# Stefan solution for planar thermal oxidation: how large is the error of the linear oxidant profile?

## Question

For diffusion-limited oxidation of a flat silicon wafer in steam, I was taught to draw a straight line for the dissolved oxidant, from $C^*$ at the outer oxide surface down to zero at the silicon. Equating the flux to the rate of oxide formation then gives $X^2=Bt$ with $B=2DC^*/N_1$.

But a straight line solves the *steady* diffusion equation, and the oxide thickens all the while. Can the moving-boundary problem be solved without the steady-state assumption? If so, how far off is $B$, and where does the difference come from? At 1 atm of steam I have $C^*/N_1\approx$ 7 × 10⁻⁴.

## Answer

Yes. With $\varepsilon=C^*/N_1$, the solution without the steady-state assumption is still parabolic,

$$X=2\lambda\sqrt{Dt},\qquad \sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon ,$$

and its parabolic constant is

$$B_{\rm ex}=B\left(1-\frac{\varepsilon}{3}+\frac{7\varepsilon^2}{45}-\dots\right).$$

The straight line therefore overestimates $B$ by a relative amount of order $\varepsilon$. The reason is that some of the oxidant entering the film stays dissolved in the growing oxide instead of reaching the silicon. Here is the full derivation.

### 1. Premises and conventions

- The geometry is planar, and growth starts from bare silicon: $X(0)=0$, where $X(t)$ is the oxide thickness.
- The oxide is rigid. New oxide forms at the silicon interface, and the volume expansion moves the older oxide outward as a block.
- The coordinate $x$ is fixed to the oxide. The outer surface is at $x=0$, the silicon interface is at $x=X(t)$, and $x$ increases toward the silicon.
- One dissolved species, of concentration $C(x,t)$, carries the oxidant. It obeys Fick's law with constant $D$, and it does not react inside the oxide.
- Constant steam pressure and temperature hold the outer surface at $C(0,t)=C^*$.
- The interface reaction is fast enough to impose $C(X,t)=0$. This is what "diffusion-limited" means here.
- $N_1$ is the number of oxidant molecules consumed per unit volume of oxide formed. For $\mathrm{Si}+2\,\mathrm{H_2O}\to\mathrm{SiO_2}+2\,\mathrm{H_2}$ it is twice the number density of $\mathrm{SiO_2}$ units. The hydrogen released is taken to have no effect on the transport of the oxidant.

The flux toward the silicon is $J=-D\,\partial C/\partial x$. Since the oxide is at rest in this frame, there is no convective flux, and conservation of dissolved oxidant reads

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad 0<x<X(t). \tag{1}$$

Now the interface. During $dt$ it advances by $dX$ through the oxide frame. The arriving oxidant $J(X,t)\,dt$ must supply the $N_1\,dX$ molecules bound in the new layer, plus the $C(X,t)\,dX$ molecules dissolved in it. The second part vanishes because $C(X,t)=0$. Hence

$$N_1\frac{dX}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=X}. \tag{2}$$

Equations (1) and (2), with the two boundary values and $X(0)=0$, form a one-phase Stefan problem.

### 2. The straight-line result

The quasi-steady assumption drops $\partial C/\partial t$ from (1). Then $\partial^2C/\partial x^2=0$, and the boundary values give

$$C=C^*\left(1-\frac{x}{X}\right),\qquad J=\frac{DC^*}{X}.$$

Condition (2) becomes $N_1X\,dX/dt=DC^*$. Integrating from $X(0)=0$,

$$X^2=Bt,\qquad B=\frac{2DC^*}{N_1}=2D\varepsilon. \tag{3}$$

This is the result to be tested.

### 3. Solving the diffusion equation with the moving boundary

The premises contain no fixed length, so look for a profile that depends on a single scaled variable:

$$C(x,t)=C^*c(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}}.$$

The chain rule gives

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}\,C^*c'(\eta),\qquad \frac{\partial^2C}{\partial x^2}=\frac{C^*}{4Dt}\,c''(\eta).$$

Inserting both in (1) and multiplying by $4t/C^*$ leaves an ordinary differential equation,

$$c''+2\eta\,c'=0. \tag{4}$$

This is a first-order equation for $c'$, with solution $c'\propto e^{-\eta^2}$. A second integration with $c(0)=1$ gives

$$c(\eta)=1-a\operatorname{erf}\eta ,$$

with $a$ a constant. The condition $C(X,t)=0$ now demands

$$\operatorname{erf}\!\left(\frac{X(t)}{2\sqrt{Dt}}\right)=\frac1a$$

at every time. The right side is constant and the error function is strictly increasing, so its argument must be constant too. Call it $\lambda$. Then

$$X(t)=2\lambda\sqrt{Dt},\qquad C=C^*\left[1-\frac{\operatorname{erf}\!\big(x/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda}\right]. \tag{5}$$

The parabolic law thus survives without the steady-state assumption, and $X(0)=0$ is satisfied.

### 4. The equation for $\lambda$

Differentiating (5) gives the flux

$$J(x,t)=\frac{C^*}{\operatorname{erf}\lambda}\sqrt{\frac{D}{\pi t}}\;e^{-x^2/4Dt}. \tag{6}$$

At the interface the exponential is $e^{-\lambda^2}$. The growth rate is $dX/dt=\lambda\sqrt{D/t}$. Condition (2) therefore reads

$$N_1\lambda\sqrt{\frac Dt}=\frac{C^*e^{-\lambda^2}}{\operatorname{erf}\lambda}\sqrt{\frac{D}{\pi t}} .$$

The factor $\sqrt{D/t}$ cancels, which confirms that a constant $\lambda$ can satisfy the balance at all times. What remains is

$$\boxed{\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\frac{C^*}{N_1}=\varepsilon} \tag{7}$$

For $\lambda>0$ each of the factors $\lambda$, $e^{\lambda^2}$ and $\operatorname{erf}\lambda$ is positive and increasing. The left side rises continuously from zero without bound, so (7) has one positive root for each $\varepsilon>0$.

From (5), $X^2=4\lambda^2Dt$, so the parabolic constant of the Stefan solution is

$$B_{\rm ex}=4D\lambda^2,\qquad \frac{B_{\rm ex}}{B}=\frac{2\lambda^2}{\varepsilon}. \tag{8}$$

### 5. Expansion for small $\varepsilon$

Write the left side of (7) as $2\lambda g(\lambda)$, with

$$g(\lambda)=e^{\lambda^2}\int_0^\lambda e^{-u^2}du .$$

Differentiation gives $g'=1+2\lambda g$, with $g(0)=0$. Since $g$ is odd, put $g=\sum_{n\ge0}a_n\lambda^{2n+1}$ and compare powers:

$$a_0=1,\qquad (2n+1)\,a_n=2a_{n-1}\quad\Rightarrow\quad a_n=\frac{2^n}{(2n+1)!!}.$$

With the abbreviation $y=2\lambda^2$, equation (7) becomes

$$\varepsilon=\sum_{n=0}^{\infty}\frac{y^{\,n+1}}{(2n+1)!!}=y+\frac{y^2}{3}+\frac{y^3}{15}+\dots \tag{9}$$

The linear coefficient is 1, so the series can be inverted near zero. Set $y=\varepsilon+b\,\varepsilon^2+d\,\varepsilon^3+\dots$ and collect powers of $\varepsilon$ in (9):

- Order $\varepsilon^2$: $b+\tfrac13=0$, so $b=-\tfrac13$.
- Order $\varepsilon^3$: $d+\tfrac{2b}{3}+\tfrac1{15}=0$, so $d=\tfrac29-\tfrac1{15}=\tfrac7{45}$.

By (8), $B_{\rm ex}/B=y/\varepsilon$, and therefore

$$\boxed{B_{\rm ex}=B\left(1-\frac{\varepsilon}{3}+\frac{7\varepsilon^2}{45}+O(\varepsilon^3)\right)} \tag{10}$$

Taking the square root gives the thickness at a fixed time: the Stefan thickness is smaller than the straight-line thickness by the relative amount $\varepsilon/6$ to first order. Taking the reciprocal gives the time to a fixed thickness: it is longer by the relative amount $\varepsilon/3$ to first order.

### 6. A second route, with a bound

The factor $1/3$ can be obtained without any error function. Multiply (1) by $x$ and integrate across the oxide. On the left, the time derivative may be taken outside the integral, because the boundary term $X\,C(X,t)\,dX/dt$ is zero. On the right, integrate by parts:

$$\frac{d}{dt}\int_0^X xC\,dx=D\left[x\frac{\partial C}{\partial x}-C\right]_0^X=-N_1X\frac{dX}{dt}+DC^* .$$

The last step used (2) and the two boundary values. Integrating in time from $X(0)=0$,

$$\frac{N_1X^2}{2}+\int_0^X xC\,dx=DC^*t. \tag{11}$$

The straight-line law (3) is this equation with the integral left out. To express the integral, let $s=x/X$ and define

$$m=\int_0^1 s\,\frac{C}{C^*}\,ds .$$

By (5), $C/C^*$ depends on $s$ and $\lambda$ alone, so $m$ is constant in time. Then (11) becomes $X^2\left(\tfrac12N_1+mC^*\right)=DC^*t$, or

$$B_{\rm ex}=\frac{B}{1+2m\varepsilon}. \tag{12}$$

Now bound $m$. The profile falls with $\eta$, so $c'<0$, and (4) gives $c''=-2\eta c'>0$ inside the oxide. A strictly convex curve lies below the chord joining its endpoints, and that chord is the straight line $1-s$. Hence

$$0<m<\int_0^1 s(1-s)\,ds=\frac16,$$

and (12) yields

$$\frac{B}{1+\varepsilon/3}<B_{\rm ex}<B. \tag{13}$$

This holds for every $\varepsilon>0$, not just for small values. The straight line overestimates $B$, and the deficit $1-B_{\rm ex}/B$ is less than $\varepsilon/3$.

The Stefan solution falls progressively below the straight-line value as $\varepsilon$ grows but stays above the lower bound, while the first-order expansion drops too low and the second-order one stays too high. The figure shows the ratio $B_{\rm ex}/B$ from (7) and (8) against $\varepsilon$, together with the bounds (13) and the expansion (10) cut off after the first and second orders. The ratio does not depend on $D$ or $t$, and the range of $\varepsilon$ extends far above the steam value to make the differences visible.

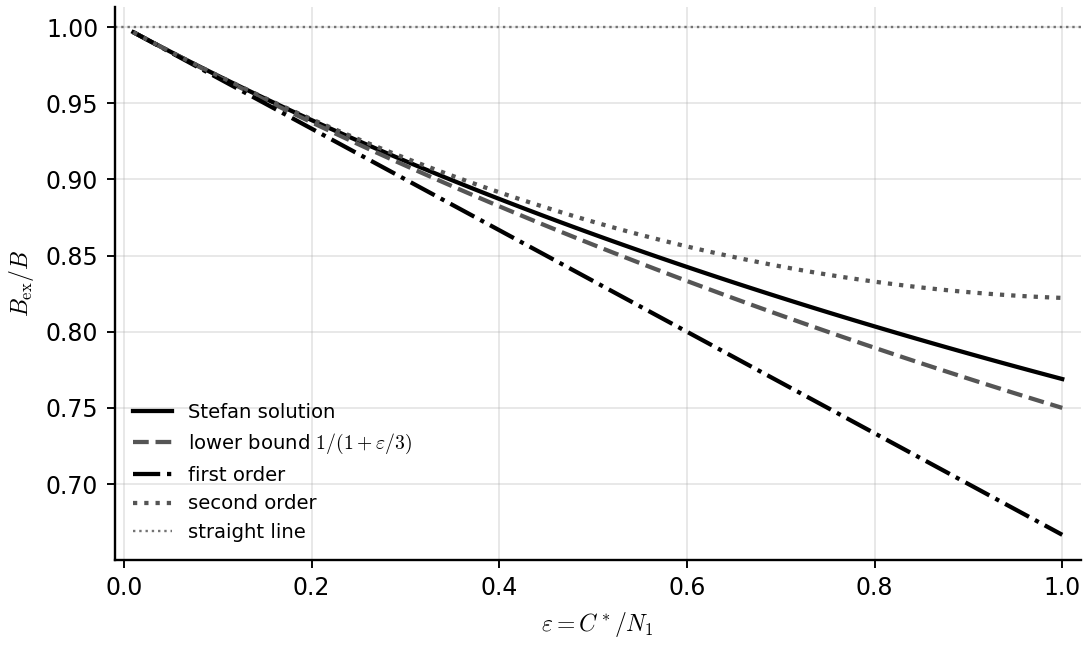

### 7. Where the missing oxidant is

Expanding the two error functions in (5) for small $\lambda$ gives the profile

$$\frac{C}{C^*}=1-s-\frac{\varepsilon}{6}\,s(1-s^2)+O(\varepsilon^2). \tag{14}$$

The sag below the straight line is largest where $1-3s^2=0$, that is at $s=1/\sqrt3$, and there it equals $\varepsilon/(9\sqrt3)$ to first order.

The flux is no longer uniform either. From (6), the fluxes at the two ends satisfy

$$\frac{J(0,t)}{J(X,t)}=e^{\lambda^2}=1+\frac{\varepsilon}{2}+O(\varepsilon^2). \tag{15}$$

Why does the inlet flux exceed the interface flux by $\varepsilon/2$, while $B$ changes by $\varepsilon/3$? The flux at position $x$ must supply the interface and also fill the oxide between $x$ and $X$:

$$J(x,t)=J(X,t)+\frac{\partial}{\partial t}\int_x^X C\,dx'.$$

The storage term is already of order $\varepsilon$ relative to $J(X,t)$, so the straight line is sufficient for evaluating it to first order. The integral is then $C^*(X-x)^2/2X$. Its time derivative at fixed $x$ is $\tfrac12C^*(1-s^2)\,dX/dt$. Dividing by $J(X,t)=N_1\,dX/dt$,

$$\frac{J(x,t)}{J(X,t)}=1+\frac{\varepsilon}{2}(1-s^2)+O(\varepsilon^2).$$

At the inlet, $s=0$, the excess is $\varepsilon/2$, in agreement with (15). Averaged over the oxide it is $\varepsilon/3$.

The average is what matters for $B$. Integrating Fick's law across the film gives $\int_0^XJ\,dx=DC^*$ for any profile, so the concentration drop fixes the *mean* flux at $DC^*/X$. The straight-line argument assigns this mean to the interface. The interface actually receives less, by the relative amount $\varepsilon/3$.

### 8. Why the oxide frame matters

Suppose one uses instead a coordinate $\xi$ fixed to the unconsumed silicon, with its origin at the original silicon surface. Let $r$ be the thickness of silicon consumed per unit thickness of oxide formed, with $0<r<1$. The interface is then at $\xi=rX$ and the outer surface at $\xi=-(1-r)X$. The oxide moves with velocity $v=-(1-r)\,dX/dt$, and (1) transforms into

$$\frac{\partial C}{\partial t}+v\frac{\partial C}{\partial \xi}=D\frac{\partial^2C}{\partial \xi^2}.$$

This is the same physics and gives the same $B_{\rm ex}$. If the term with $v$ is forgotten, the solution is again a constant plus a multiple of $\operatorname{erf}(\xi/2\sqrt{Dt})$. Imposing the boundary values at the two moving surfaces, and then the balance (2), gives

$$\sqrt\pi\,\lambda\,e^{r^2\lambda^2}\big[\operatorname{erf}(r\lambda)+\operatorname{erf}((1-r)\lambda)\big]=\varepsilon .$$

For small $\lambda$ the left side is $2\lambda^2\left[1+\left(r-\tfrac13\right)\lambda^2+\dots\right]$. Inverting as in section 5, the ratio to $B$ would be

$$1-\frac{3r-1}{6}\,\varepsilon+\dots$$

in place of $1-\varepsilon/3$. The two differ by $(1-r)\varepsilon/2$, which is of the same order as the correction being sought. The leading result $B$ does not depend on this choice, but the coefficient $1/3$ requires either the oxide frame or the convective term.

### 9. Numerical illustration: steam at 1 atm

Take a model oxide in steam at 1 atm with an assumed ratio $\varepsilon=$ 7 × 10⁻⁴ and an assumed diffusivity $D=$ 5 × 10⁻¹⁰ cm²/s. Let the oxidation last 10000 s. The numbers below belong to this model.

The straight-line formula (3) gives $B=$ 70.0 nm²/s. Solving (7) numerically gives $\lambda=$ 0.018706, and (8) then gives the relative deficit

$$1-\frac{B_{\rm ex}}{B}$$

as 2.3326 × 10⁻⁴, to be compared with $\varepsilon/3=$ 2.3333 × 10⁻⁴.

| Quantity | Straight line | Stefan solution |
|---|---|---|
| Parabolic constant (nm²/s) | 70.000 | 69.984 |
| Oxide thickness (nm) | 836.66 | 836.56 |

The thicknesses differ by 0.0976 nm. To reach the straight-line thickness, the Stefan solution needs 2.33 s more than the 10000 s of the run.